Excess conductance of a space-charge layer, and heterogeneous doping

1. What is derived

An interface that draws mobile ionic defects towards it gains a conducting sheet. For two monovalent defects of opposite charge, the enriched defect contributes the excess sheet conductance

ΔG_e = 2λ σ_e · 2θ/(1 − θ) (1)

Here λ is the screening length, σ_e = F u_e c∞ the bulk conductivity due to the enriched defect alone, and θ a measure of the enrichment between 0 and 1. With the contact concentration c₀ held fixed and c₀ ≫ c∞, this tends to

ΔG_e → u_e √(2εRT c₀) (2)

in which c∞ no longer appears. A conductor containing a volume fraction φ of insulating filler then has

σ = (1 − φ) σ_b + β Ω φ u_e √(2εRT c₀) (3)

where σ_b is the total bulk conductivity, Ω the surface area per volume of filler, and β the share of this surface that belongs to continuous conducting paths.

2. Premises and conventions

(a) The interface is the plane x = 0. The conductor fills x > 0, and its properties vary with x alone.

(b) The enriched defect e has charge number z = +1 or −1, the depleted defect d has −z. There is no fixed charge at x > 0, so the neutral bulk has c_e = c_d = c∞. Concentrations c are molar; number densities are n = N_A c.

(c) The defects are dilute: μ̃_i = μ_i° + RT ln(c_i/c°) + z_i F ψ, with ψ the electric potential and c° a reference concentration. At equilibrium each μ̃_i is uniform.

(d) The permittivity ε (the relative value times ε₀) is constant. The charge opposite to that of the layer sits at or behind the plane x = 0.

(e) The mobilities u_e and u_d, taken positive, do not depend on x. The measuring field E∥ runs along the interface and leaves the profiles unchanged. The current density is F(u_e c_e + u_d c_d)E∥.

(f) In the composite, the matrix forms straight channels along the mean field, with a share 1 − φ of the cross-section. The mean field acts along every channel. A share β of the filler surface bears an unbroken enriched layer from electrode to electrode; the excess on the remaining share is set to zero. Layers of neighbouring interfaces do not overlap.

Define the excess amounts per area

N_e = ∫₀^∞ (c_e − c∞) dx, N_d = ∫₀^∞ (c_d − c∞) dx.

By (e) the excess sheet conductance is

ΔG = F(u_e N_e + u_d N_d) (4)

Its unit is the siemens. The task is to find N_e and N_d.

3. Route 1: solve for the profile and integrate over space

Step 1, the differential equation. Put ψ = 0 in the bulk and y = ln(c_e/c∞). Uniform μ̃_e gives ψ = −zRT y/F, and uniform μ̃_d then gives c_d = c∞ e^(−y). The charge density is

ρ = zF(c_e − c_d) = 2zF c∞ sinh y.

Poisson's equation, ε ψ″ = −ρ, becomes

y″ = (1/λ²) sinh y, λ = √(εRT/(2F²c∞)) (5)

Step 2, the first integration. Multiply by y′ and integrate, with y and y′ vanishing in the bulk:

(y′)² = (2/λ²)(cosh y − 1) = (4/λ²) sinh²(y/2).

Enrichment means y > 0 at the interface, and y falls towards the bulk. Hence y′ = −(2/λ) sinh(y/2).

Step 3, the second integration. Let t = tanh(y/4). Then

t′ = y′/(4 cosh²(y/4)) = −(1/λ) tanh(y/4) = −t/λ,

because sinh(y/2) = 2 sinh(y/4) cosh(y/4). Therefore

t = θ e^(−x/λ), θ = tanh(y₀/4), y₀ = ln(c₀/c∞) (6)

Since e^(y/2) = (1 + t)/(1 − t), the profiles are

c_e = c∞ [(1 + t)/(1 − t)]², c_d = c∞ [(1 − t)/(1 + t)]².

Step 4, the excess amounts. From (6), dx = −λ dt/t. The enriched defect gives

N_e = λc∞ ∫₀^θ {[(1 + t)/(1 − t)]² − 1} dt/t
 = λc∞ ∫₀^θ 4 dt/(1 − t)²
 = 4λc∞ θ/(1 − θ) (7)

The depleted defect gives

N_d = −λc∞ ∫₀^θ 4 dt/(1 + t)² = −4λc∞ θ/(1 + θ) (8)

Multiplying (7) by F u_e yields (1). With σ_d = F u_d c∞, the total excess is

ΔG = 2λσ_e · 2θ/(1 − θ) − 2λσ_d · 2θ/(1 + θ) (9)

Step 5, strong enrichment. Equation (6) gives (1 + θ)/(1 − θ) = √(c₀/c∞), so that

2θ/(1 − θ) = √(c₀/c∞) − 1.

The definition of λ gives 2λF c∞ = √(2εRT c∞). Together,

ΔG_e = u_e √(2εRT) (√c₀ − √c∞) (10)

For c∞/c₀ → 0 at fixed c₀ this is (2). The screening length grows as 1/√c∞ while the enriched amount per screening length falls as √c∞; the two dependences cancel.

The same substitution in (8) treats the depleted defect. With r = √(c∞/c₀),

ΔG = u_e √(2εRT c₀) · {1 − r[1 + (u_d/u_e)(1 − r)]} (11)

The limit (2) thus represents the total excess when r(1 + u_d/u_e) ≪ 1.

Step 6, the composite as parallel conductors. Take a sample of length L along the field and cross-section S. The matrix channels have the conductance (1 − φ)Sσ_b/L. The sample contains the filler surface ΩφSL, of which βΩφSL bears continuous layers. Strips of length L with this area have the total width βΩφS, hence the conductance βΩφS ΔG/L. Adding the two and multiplying by L/S gives

σ = (1 − φ)σ_b + βΩφ ΔG (12)

With the limit (2) for ΔG this is (3).

4. Route 2: force balance and thermodynamic reciprocity

This route finds N_e and N_d without a concentration profile.

Step 1, contact concentrations as controls. Put ψ = 0 at the interface plane this time. Write a = c_e(0) = c₀ and b = c_d(0). Then

μ̃_e = μ_e° + RT ln(a/c°), μ̃_d = μ_d° + RT ln(b/c°).

In the bulk the potential has some value ψ∞, and uniformity requires

ln a = ln c∞ + zFψ∞/RT, ln b = ln c∞ − zFψ∞/RT

with all concentrations measured in units of c°. Adding the two gives c∞² = ab.

Step 2, the difference of the excesses. Let E = −dψ/dx be the field normal to the interface. Uniform μ̃_i means that diffusion and electric force balance for each defect:

RT dc_i/dx = z_i F c_i E.

Sum over both defects. The right side becomes ρE, which by Gauss's law is εE dE/dx. Hence

RT(c_e + c_d) − εE²/2 = constant = 2RT c∞,

the last value being that of the field-free bulk. At the interface

εE(0)²/2 = RT(a + b − 2√(ab)) = RT(√a − √b)².

Gauss's law also makes the charge of the layer per area equal to −εE(0). This charge is zF(N_e − N_d), and N_e − N_d is positive for enrichment of e. So

N_e − N_d = K(√a − √b), K = √(2εRT)/F (13)

Step 3, a reciprocity relation. Let ω be the grand potential of the layer and its field per area, less that of the same volume of neutral bulk. The charge at the interface plane is supplied at ψ = 0, so it adds no work term. At constant temperature

dω = −N_e dμ̃_e − N_d dμ̃_d = −RT(N_e dA + N_d dB),

with A = ln(a/c°) and B = ln(b/c°). Equality of the mixed second derivatives of ω requires

∂N_e/∂B = ∂N_d/∂A (14)

Here a and b must be varied separately, whereas recombination of vacancies with interstitials fixes the product ab at a given temperature. For the variation the two defects are therefore treated as separate species, each with its own reservoir and without recombination. The equilibrium distribution depends on the two electrochemical potentials. Setting ab to its recombination value afterwards returns the state of the crystal.

Step 4, separate the excesses. Since √a is proportional to e^(A/2), equation (13) gives

∂N_d/∂A = ∂N_e/∂A − ½K√a.

Insert this in (14):

∂N_e/∂A − ∂N_e/∂B = ½K√a (15)

The left side is the rate of change of N_e when A rises and B falls by the same amount. Along such a path ab, and with it c∞, stays fixed. The path starts at a = b = c∞, where there is no field and N_e = 0. Integration of ½K√a over A up to a = c₀ gives

N_e = K(√c₀ − √c∞) (16)

and (13) then gives

N_d = K(√b − √c∞), b = c∞²/c₀ (17)

Multiplication of (16) by F u_e reproduces (10), and its limit is (2). To recover (1), use K√c∞ = 2λc∞ and define θ by √(c₀/c∞) = (1 + θ)/(1 − θ).

Step 5, the composite from its dissipated power. Let a sample of volume V be under the mean field E∥. Its effective conductivity is defined by the power σE∥²V. The filler dissipates nothing. The matrix, counted with its bulk conductivity, dissipates (1 − φ)Vσ_b E∥². The layers on the surface βΩφV add βΩφV ΔG E∥². Equating the powers and dividing by E∥²V gives (12), and with (2) it gives (3).

5. What each route assumes

Both routes use premises (a) to (f). They share dilute defects, a neutral bulk without fixed charge, constant ε, and position-independent mobilities. The force balance of route 2 is equivalent to the first integration of route 1. The routes part at the second integration.

Route 1 further uses the solution of (5) that decays into an infinitely deep bulk. In return it yields the profile, and so the place where the current flows. For the composite it adds conductances, which requires straight parallel channels.

Route 2 further uses the existence of ω as a function of two independently variable electrochemical potentials. It also needs a reversible path at fixed c∞ to the uncharged interface, with ε unchanged along it. It yields the amounts but no profile. For the composite it adds dissipated powers, which requires the same mean field in every counted part.

6. A CaF₂/BaF₂ multilayer

Consider layers of equal thickness d = p/2, where p is the period, with the current along the layers. The model assumes that fluoride ions pass from BaF₂ to CaF₂, which enriches fluoride vacancies in BaF₂ (z = +1). The CaF₂ layers are assumed to hold the opposite charge and to carry no current, so they play the part of the filler. Then φ = ½, Ω = 2/d = 4/p and β = 1, and (12) reads

σ = ½σ_b + (2/p) ΔG (18)

The factor 2/p counts two interfaces per period.

Inputs. The temperature is 800 K. The relative permittivity of BaF₂ is 7.359, a compiled value for 300 K (Andeen 1971), assumed to hold at the model's temperature. Further assumed are the bulk density n∞ = 10¹⁷ cm⁻³ of each defect, the vacancy density n₀ = 2 × 10¹⁹ cm⁻³ at the contact, and the mobilities u_e = 10⁻⁵ cm²/(V s) for vacancies and u_d = 10⁻⁶ cm²/(V s) for interstitials. All conductances below are the model's.

Results for one interface:

λ = 11.8 nm
θ = 0.868
ΔG from (9) = 4.95 × 10⁻¹² S
limit (2) = 5.37 × 10⁻¹² S

The total excess lies 7.73 % below the limit, as (11) requires.

Check of diluteness. The compiled lattice constant of BaF₂ is 6.2001 Å (Interscience Publishers 1963). With 8 fluoride sites per cubic cell, vacancies at the contact occupy a fraction 5.96 × 10⁻⁴ of the sites.

Check of overlap. A single interface produces y = 4 artanh(θ e^(−d/(2λ))) at the middle of a BaF₂ layer. This is 7.46 × 10⁻⁴ at p = 400 nm and 0.0509 at p = 200 nm. Both are small against y₀ = 5.30, and (18) is used there.

7. Thin layers

Let the enriched layers overlap so strongly that the vacancy concentration c_m in the middle of the BaF₂ layer satisfies c_m ≫ c∞. Premise (f) is then replaced by a solution for the finite layer. Measure x from the middle plane and drop c_d, which is c∞²/c_e and thus much smaller than c_e throughout the layer. Poisson's equation becomes

(ln c_e)″ = F²c_e/(εRT).

The symmetric solution is

c_e = c_m/cos²(kx), k² = F²c_m/(2εRT) (19)

as differentiation shows: (ln c_e)″ = 2k²/cos²(kx). Let s = kd/2. The contact condition c_e(d/2) = c₀ gives c_m = c₀ cos²s, and therefore

s = (d/2ℓ) cos s, ℓ = √(2εRT/(F²c₀)) (20)

This has one root between 0 and π/2, since the left side rises and the right side falls. Each half of the layer has the sheet conductance

F u_e ∫₀^(d/2) c_e dx = F u_e c_m tan s/k = u_e √(2εRT c₀) sin s (21)

Overlap thus multiplies the limit (2) by sin s. Equation (21) contains all the vacancies of the half-layer, so no separate bulk term is added:

σ = (2/p) u_e √(2εRT c₀) sin s (22)

For the model, ℓ = 1.67 nm, which exceeds the lattice constant. At p = 32 nm the root is s = 1.30, and at p = 16 nm it is s = 1.09. The dropped ratio c_d/c_e in the middle plane is (c∞/c_m)², equal to 0.0046 and 5.7 × 10⁻⁴ respectively.

Conductivity along the layers:

p = 400 nm: 3.36 × 10⁻⁵ S/m from (18)
p = 200 nm: 5.83 × 10⁻⁵ S/m from (18)
p = 32 nm: 3.23 × 10⁻⁴ S/m from (22)
p = 16 nm: 5.96 × 10⁻⁴ S/m from (22)

At the shortest period, (18) would give 6.28 × 10⁻⁴ S/m. This is larger than the value from (22), because (18) assigns each interface a full, undisturbed layer. For comparison, the bulk BaF₂ of the model has σ_b = 1.76 × 10⁻⁵ S/m.

The conductivity σ along the layers is plotted against the period p according to (18) and (22), each continued beyond its range of validity, with T = 800 K, n∞ = 10¹⁷ cm⁻³, n₀ = 2 × 10¹⁹ cm⁻³, u_e = 10⁻⁵ cm²/(V s) and u_d = 10⁻⁶ cm²/(V s) held fixed. At short periods (22) bends below (18), and at intermediate periods the two nearly coincide. At long periods (18) approaches ½σ_b, while (22), which has no separate bulk term, keeps falling.

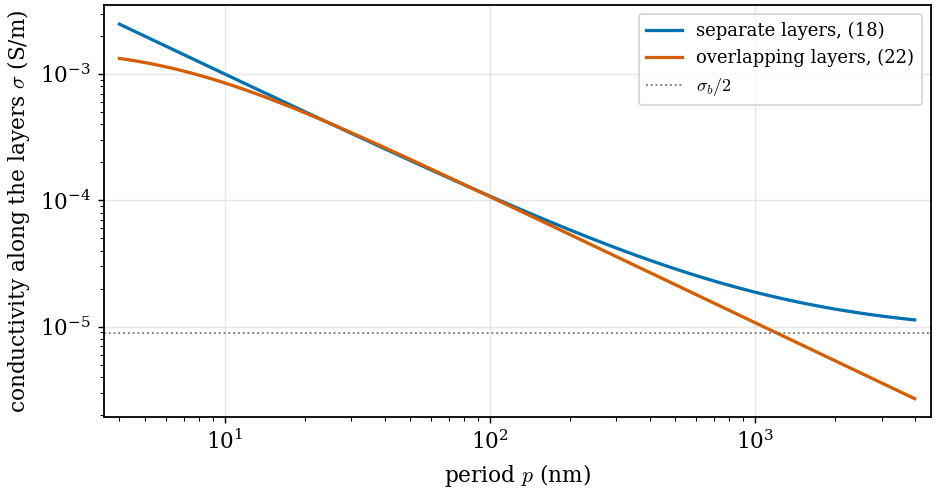

